# Photocorrosion of junction-connected copper: how the current responds

Two polished copper lines lie side by side under deionised rinse water. One is connected to the p side of a silicon junction and the other to the n side, and room light falls on the junction. The junction, the lines and the water form a closed circuit, in which the light drives a current that dissolves one of the lines. We ask how the rate of copper loss changes, in sign and in size, when the light is dimmed, the water conducts better, the layout is enlarged, the junction leaks more, the rinse is warmed, or the two lines acquire different rest potentials.

## The circuit and its current

Let $V$ be the potential of the p-side line minus that of the n-side line. Count the current $I$ as positive when it leaves the p side of the junction towards its line, and let $q$ be the elementary charge. The results hold under three premises.

**The junction is ideal and in a steady state.** Its photocurrent $I_{\rm ph}$ is independent of $V$, its saturation current $I_0>0$ is independent of the light, and

$$I=I_{\rm ph}-I_0\left(e^{V/V_T}-1\right),\qquad V_T=\frac{nk_BT}{q},\tag{1}$$

where $n$ is the ideality factor. Both currents are proportional to the junction area $A_j$. We write $I_{\rm ph}=q\eta\Phi A_j$ and $I_0=J_0A_j$, with photon flux $\Phi$, collection efficiency $\eta$ and saturation current density $J_0$.

**The path outside the junction is linear.** The two lines have the same rest potential, that is, the same electrode potential at zero net current, so that $V=IR$. Each has length $L$ and exposed width $b$. The current in the water flows in planes perpendicular to the lines, and the metal and its contacts have no resistance. Then

$$R=\frac{\rho}{gL}+\frac{2r}{bL},\tag{2}$$

where $\rho$ is the resistivity of the water, $g$ is a dimensionless factor fixed by the cross-section, and $r$ is the polarisation resistance of each copper–water interface multiplied by its area. The water's share of the resistance is $f=\rho/(gLR)$.

**The net anodic current dissolves copper.** It is carried entirely by $\mathrm{Cu\to Cu^{2+}+2e^-}$, and a cathodic reaction returns the same current at the other line. Dissolution changes neither $R$ nor the geometry, and copper loss that involves no net current is not counted. With $\Omega$ the volume per metal atom, Faraday's law gives the mean recession rate of the anode as

$$v=\frac{\Omega I}{2qbL}.\tag{3}$$

Putting $V=IR$ in (1) gives

$$I=I_{\rm ph}-I_0\left(e^{IR/V_T}-1\right).\tag{4}$$

The right side equals $I_{\rm ph}$ at $I=0$ and falls as $I$ rises. Under illumination there is therefore one solution, and it lies in $0<I<I_{\rm ph}$. Positive current passes from the p-side line into the water, which means oxidation at that line: **the copper on the p side dissolves**. In the dark the solution is $I=0$.

To solve (4), define

$$u=\frac{IR}{V_T},\qquad w=\frac{I_0R}{V_T}\,e^{u}.\tag{5}$$

Multiplying (4) by $R/V_T$ gives $u+w=(I_{\rm ph}+I_0)R/V_T$. Hence $we^w=(I_0R/V_T)e^{u+w}$ is a known positive number. The principal branch of the Lambert function, defined by $W(z)e^{W(z)}=z$, then gives $w$, and with it the current:

$$I=I_{\rm ph}+I_0-\frac{V_T}{R}\,w,\qquad w=W\!\left[\frac{I_0R}{V_T}\exp\frac{(I_{\rm ph}+I_0)R}{V_T}\right].\tag{6}$$

## Two ceilings and one controlling number

The differential resistance of the diode at the operating point is $r_d=V_T/(I_0e^u)$, so that $w=R/r_d$. A small addition to the photocurrent divides between the water and the diode in the ratio $1:w$. Because $W$ is an increasing function, $w$ grows with each of $I_{\rm ph}$, $I_0$ and $R$.

Introduce the open-circuit voltage $V_{\rm oc}=V_T\ln(1+I_{\rm ph}/I_0)$ and the abbreviation $\theta=(1-e^{-u})/u$. The inequalities $e^u>1+u$ and $e^{-u}>1-u$ give $1/(1+u)<\theta<1$. From (4) and (5), and from $1+I_{\rm ph}/I_0=e^u(1+u/w)$, we obtain

$$\frac{I_{\rm ph}}{I}=1+w\theta,\qquad \frac{V_{\rm oc}}{IR}=1+\frac{1}{u}\ln\left(1+\frac{u}{w}\right).\tag{7}$$

The current thus has two ceilings. The first, $I_{\rm ph}$, exceeds it by a fraction smaller than $w$. The second, $V_{\rm oc}/R$, exceeds it by a fraction smaller than $1/w$. For $w\ll1$ the circuit is **light-limited**: $I\approx I_{\rm ph}$, and nearly all the photocurrent crosses the water. For $w\gg1$ it is **voltage-limited**: $I\approx V_{\rm oc}/R$. We call $w=1$ the knee. To reason out a response, we ask which ceiling is the nearer one and whether the change moves it.

To calculate a response, take the total differential of (4) and use $I_0(e^u-1)=I_{\rm ph}-I=w\theta I$:

$$(1+w)\,d\ln I=(1+w\theta)\,d\ln I_{\rm ph}-w\theta\,d\ln I_0-w\,d\ln R+w\,d\ln V_T.\tag{8}$$

The sensitivities $S_x=\partial\ln I/\partial\ln x$ follow at once:

$$S_{\rm ph}=\frac{1+w\theta}{1+w},\qquad S_0=-\frac{w\theta}{1+w},\qquad S_R=-S_{V_T}=-\frac{w}{1+w}.\tag{9}$$

Their signs are the same at every operating point, so they also fix the sign of a finite change in any one of these quantities. If $x$ is multiplied by $k$, the first-order estimate of the ratio of new to old current is $k^{S_x}$. The full ratio follows from evaluating (6) twice. Below, a prime marks the value after a change.

## A model rinse

The temperature is 300 K. All of the following are assumed parameters of a model system, and the numerical results belong to that model.

- The light has a photon flux of 4 × 10¹⁴ cm⁻² s⁻¹, collected with efficiency 0.5.
- The junction has an area of 10⁻⁴ cm², a saturation current density of 10⁻¹² A/cm² and an ideality factor of 1.
- The lines are 100 µm long and 1 µm wide, with a geometric factor of 1.
- Each interface has $r$ = 5 Ω cm², and the volume per metal atom is 0.012 nm³.
- Three rinses, A, B and C, have the assumed resistivities in the table.

These values give $I_{\rm ph}$ = 3.20 nA, $I_0$ = 1.00 × 10⁻¹⁶ A, $V_T$ = 25.9 mV and $V_{\rm oc}$ = 0.447 V. Equations (2), (3) and (6) give the operating points.

| | A | B | C |
|---|---|---|---|
| $\rho$ (Ω cm) | 10⁵ | 10⁶ | 10⁷ |
| $R$ (Ω) | 2.00 × 10⁷ | 1.10 × 10⁸ | 1.01 × 10⁹ |
| $f$ | 0.500 | 0.909 | 0.990 |
| $w$ | 9.23 × 10⁻⁷ | 0.271 | 108 |
| $\theta$ | 0.370 | 0.0748 | 0.0584 |
| $I$ (nA) | 3.20 | 3.14 | 0.439 |
| $v$ (nm/s) | 1.20 | 1.18 | 0.164 |

Rinse A is light-limited and rinse C is voltage-limited. Rinse B lies near the knee, on its light-limited side. Each change below starts from these three points. As long as $b$ and $L$ are fixed, $v'/v=I'/I$.

Equation (7) places the current below two ceilings, and the figure shows all three against the resistivity of the water, with the lines unchanged and the junction held at $I_{\rm ph}$ = 3.20 nA and $V_{\rm oc}$ = 0.447 V. The current stays close to $I_{\rm ph}$ through rinses A and B, bends sharply near the crossing of the two ceilings, and then follows $V_{\rm oc}/R$ down through rinse C.

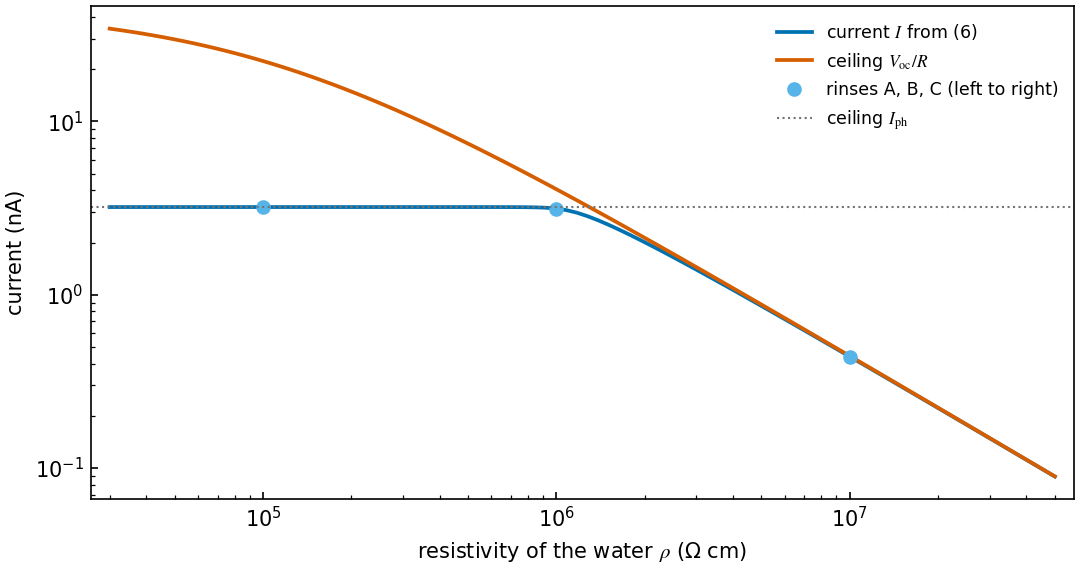

## Change 1: the light is dimmed tenfold

**Reasoning.** Dimming lowers both ceilings, so the current falls. The ceiling $I_{\rm ph}$ falls in proportion to the light, and in rinses A and B the current should drop to about a tenth. The ceiling $V_{\rm oc}/R$ falls logarithmically: for $I_{\rm ph}\gg10I_0$ the open-circuit voltage loses about $V_T\ln10$, which here leaves 0.867 of its value. Rinse C should respond by this factor if it stays voltage-limited.

**Calculation.**

| | A | B | C |
|---|---|---|---|
| $S_{\rm ph}$ | 1.00 | 0.803 | 0.0670 |
| first-order $I'/I$ | 0.100 | 0.157 | 0.857 |
| $I'/I$ from (6) | 0.100 | 0.102 | 0.696 |

Rinses A and B behave as predicted. In rinse C the fall is larger than the voltage argument suggests, because dimming carries the circuit across the knee, to $w'$ = 0.591. The new photocurrent, 0.320 nA, is below the new voltage ceiling of 0.383 nA and has become the nearer limit.

The dimming needed to reach a target current $I_*$ follows by solving (4) for the photocurrent:

$$I_{\rm ph}'=I_*+I_0\left(e^{I_*R/V_T}-1\right).\tag{10}$$

To halve the copper loss, the light must be reduced by a factor of 2.00 in rinse A, 2.04 in rinse B and 14.6 in rinse C. In rinse C a fraction 0.863 of the photocurrent initially returns through the diode, and the first stage of dimming mainly removes this part.

## Change 2: the resistivity of the water is halved

**Reasoning.** Better-conducting water lowers $R$. It raises the ceiling $V_{\rm oc}/R$ and leaves $I_{\rm ph}$ unchanged. The current therefore rises, but by less than the factor $I_{\rm ph}/I$. In rinse C, where the water supplies nearly all of $R$, the current should almost double. In rinses A and B nearly all the photocurrent already crosses the water, and little can be gained.

**Calculation.** Equation (2) gives $\partial\ln R/\partial\ln\rho=f$, so $S_\rho=-fw/(1+w)$.

| | A | B | C |
|---|---|---|---|
| $S_\rho$ | −4.61 × 10⁻⁷ | −0.194 | −0.981 |
| first-order $I'/I$ | 1.000 | 1.144 | 1.974 |
| $I'/I$ from (6) | 1.000 | 1.020 | 1.961 |
| upper bound $I_{\rm ph}/I$ | 1.000 | 1.020 | 7.306 |

In rinse B the first-order estimate exceeds the upper bound. The sign of its error can be predicted. Both $f$ and $w$ grow with $\rho$, so $S_\rho$ becomes more negative as $\rho$ rises. Thus $\ln I$ is a concave function of $\ln\rho$ and lies below its tangent. The first-order estimate of $I'$ is too high for a change of resistivity in either direction.

## Change 3: the junction or the lines are doubled in size

**Reasoning.** Doubling the junction area doubles $I_{\rm ph}$ and $I_0$ together, so $V_{\rm oc}$ stays the same. A light-limited current should double, and a voltage-limited current should hardly move.

Doubling the length of both lines instead halves $R$ and doubles the area over which copper is removed. A light-limited current stays nearly the same, so the recession rate should halve. A voltage-limited current nearly doubles, so the recession rate should hardly move.

**Calculation.** From (9), with $R\propto1/L$ and $v\propto I/L$,

$$S_{A_j}=S_{\rm ph}+S_0=\frac{1}{1+w},\qquad S_L=\frac{w}{1+w},\qquad \frac{\partial\ln v}{\partial\ln L}=-\frac{1}{1+w}.$$

Longer lines lose more copper in total, yet recede more slowly.

| | A | B | C |
|---|---|---|---|
| $S_{A_j}$ | 1.00 | 0.787 | 0.00917 |
| first-order $v'/v$, $A_j$ doubled | 2.000 | 1.725 | 1.006 |
| $v'/v$ from (6), $A_j$ doubled | 2.000 | 1.225 | 1.004 |
| $v'/v$ from (6), $L$ doubled | 0.500 | 0.510 | 0.990 |

In rinse B the larger junction takes the circuit across the knee, to $w'$ = 10.9, and the gain falls short of the first-order estimate.

The sensitivities of $v$ to $A_j$ and to $L$ are equal and opposite, so $v$ depends on these two dimensions through the ratio $A_j/L$. However large this ratio becomes, $I<V_{\rm oc}/R$ combined with (2) and (3) gives

$$v<\frac{\Omega V_{\rm oc}}{2q\,(b\rho/g+2r)}.\tag{11}$$

This bound contains neither $A_j$ nor $L$. For rinse C it is 0.166 nm/s, and the starting rate is already within one per cent of it.

## Change 4: the saturation current is raised tenfold

**Reasoning.** At fixed ideality factor, a leakier junction returns more of the photocurrent internally at any positive voltage, so less crosses the water. The ceiling $I_{\rm ph}$ does not move, and rinse A should be almost unaffected. Since $V_{\rm oc}$ depends on the ratio $I_{\rm ph}/I_0$, it falls by the same factor, 0.867, as under tenfold dimming. This time $w$ increases, so rinse C stays voltage-limited and should follow that factor.

**Calculation.**

| | A | B | C |
|---|---|---|---|
| $S_0$ | −3.41 × 10⁻⁷ | −0.0159 | −0.0578 |
| first-order $I'/I$ | 1.000 | 0.964 | 0.875 |
| $I'/I$ from (6) | 1.000 | 0.935 | 0.867 |

Rinse C follows the voltage argument to within one per cent. In all three rinses the reduction is smaller than that produced by tenfold dimming, and this order holds at any operating point. Dividing both currents of the leaky junction, $I_{\rm ph}$ and $10I_0$, by ten gives those of the dimmed junction. That step is equivalent to shrinking the area, and it lowers $I$ because $S_{A_j}>0$.

## Change 5: the rinse is warmed

For this change we add premises about temperature. The junction and the water are at the same temperature, $n=1$, and $I_{\rm ph}$ and $r$ are constant. The other two quantities follow

$$I_0\propto T^3e^{-E_g/k_BT},\qquad \rho\propto e^{E_\rho/k_BT}.$$

The gap $E_g$ is held at 1.12 eV, the compiled room-temperature value for silicon (Wing 2021). For the water we assume an activation energy $E_\rho$ of 0.2 eV and compare the result with that for $E_\rho=0$.

**Reasoning.** Warming leaves the ceiling $I_{\rm ph}$ unchanged, so rinse A should barely respond. In the ceiling $V_{\rm oc}/R$, two effects compete. For $I_{\rm ph}\gg I_0$, differentiating $V_{\rm oc}\approx V_T\ln(I_{\rm ph}/I_0)$ gives

$$\frac{dV_{\rm oc}}{dT}\approx-\frac{E_g/q+3V_T-V_{\rm oc}}{T}.$$

This is a relative fall of 0.00560 per kelvin. The resistivity falls at the relative rate $E_\rho/k_BT^2$, or 0.0258 per kelvin, which is the larger of the two. In rinse C the current should therefore fall if the resistivity is constant, and rise if the resistivity is activated as assumed.

**Calculation.** Insert into (8) the derivatives $d\ln V_T/dT=1/T$, $d\ln I_0/dT=(3+E_g/k_BT)/T$ and $d\ln R/dT=-fE_\rho/k_BT^2$. The result is

$$\frac{d\ln I}{dT}=\frac{w}{(1+w)\,T}\left[1+\frac{fE_\rho}{k_BT}-\theta\left(3+\frac{E_g}{k_BT}\right)\right].\tag{12}$$

If $qV_{\rm oc}<E_g$, as it is here, then $u<E_g/k_BT$. Together with $\theta>1/(1+u)$, this gives $\theta(3+E_g/k_BT)>1$. At constant resistivity, warming therefore lowers the current. The sign reverses when $E_\rho$ exceeds

$$E_\rho^*=\frac{k_BT}{f}\left[\theta\left(3+\frac{E_g}{k_BT}\right)-1\right].$$

A finite rise of 10 K multiplies $I_0$ by 4.46 and the activated resistivity by 0.779. The last two rows of the table refer to this rise.

| | A | B | C |
|---|---|---|---|
| $E_\rho^*$ (eV) | 0.833 | 0.0701 | 0.0445 |
| $d\ln I/dT$ (K⁻¹), constant $\rho$ | −4.96 × 10⁻⁸ | −0.00175 | −0.00563 |
| $d\ln I/dT$ (K⁻¹), activated $\rho$ | −3.77 × 10⁻⁸ | 0.00324 | 0.0197 |
| $I'/I$ from (6), constant $\rho$ | 1.000 | 0.977 | 0.944 |
| $I'/I$ from (6), activated $\rho$ | 1.000 | 1.015 | 1.205 |

The assumed activation energy is above the threshold in rinses B and C, so the water reverses the sign of the response there. In rinse A it is below the threshold and the sign stays negative, but the factor $w/(1+w)$ makes the change too small to show in the printed ratios.

## Change 6: the rest potentials differ

Now let the rest potential of the n-side line exceed that of the p-side line by $E$, with $R$ unchanged. The balance of potentials around the circuit becomes $IR=V+E$.

**Reasoning.** A positive $E$ makes the p-side line the less noble of the two and adds to the junction voltage, so the current rises. A voltage-limited current should rise by a fraction of about $E/V_{\rm oc}$. For an assumed offset of 50 mV this fraction is 0.112. A light-limited current should barely change, because the junction must still pass it.

**Calculation.** The exponential in (4) becomes $e^{(IR-E)/V_T}$. The steps that led to (6) now give

$$I=I_{\rm ph}+I_0-\frac{V_T}{R}\,W\!\left[\frac{I_0R}{V_T}\exp\frac{(I_{\rm ph}+I_0)R-E}{V_T}\right].\tag{13}$$

Since $z\,dW/dz=W/(1+W)$, the slope at $E=0$ is $\partial I/\partial E=w/[(1+w)R]=1/(R+r_d)$. The offset drives its additional current through the outer path and the diode in series.

| | A | B | C |
|---|---|---|---|
| linear estimate $1+E/[I(R+r_d)]$ | 1.000 | 1.031 | 1.112 |
| $I'/I$ from (13) | 1.000 | 1.017 | 1.112 |

Rinse C rises by about the predicted fraction, while rinse B is held back by the photocurrent. Because $W$ is positive, (13) gives $I<I_{\rm ph}+I_0$ for any offset. In the dark, a positive offset biases the junction in reverse and drives less than $I_0$.

## Which change reduces the loss more

Equation (9) gives $S_{\rm ph}+|S_R|=1+w\theta/(1+w)>1$. At every operating point, therefore, at least one of the sensitivities to light and to resistance exceeds $1/2$ in magnitude. For equal small fractional changes, dimming the light lowers the copper loss more than raising the total resistance does when $1+w\theta>w$, that is, when

$$w\,(1-\theta)<1.$$

The left side is 5.82 × 10⁻⁷ in rinse A, 0.251 in rinse B and 102 in rinse C. Dimming is the stronger measure in the first two rinses, and raising the resistance is the stronger measure in the third.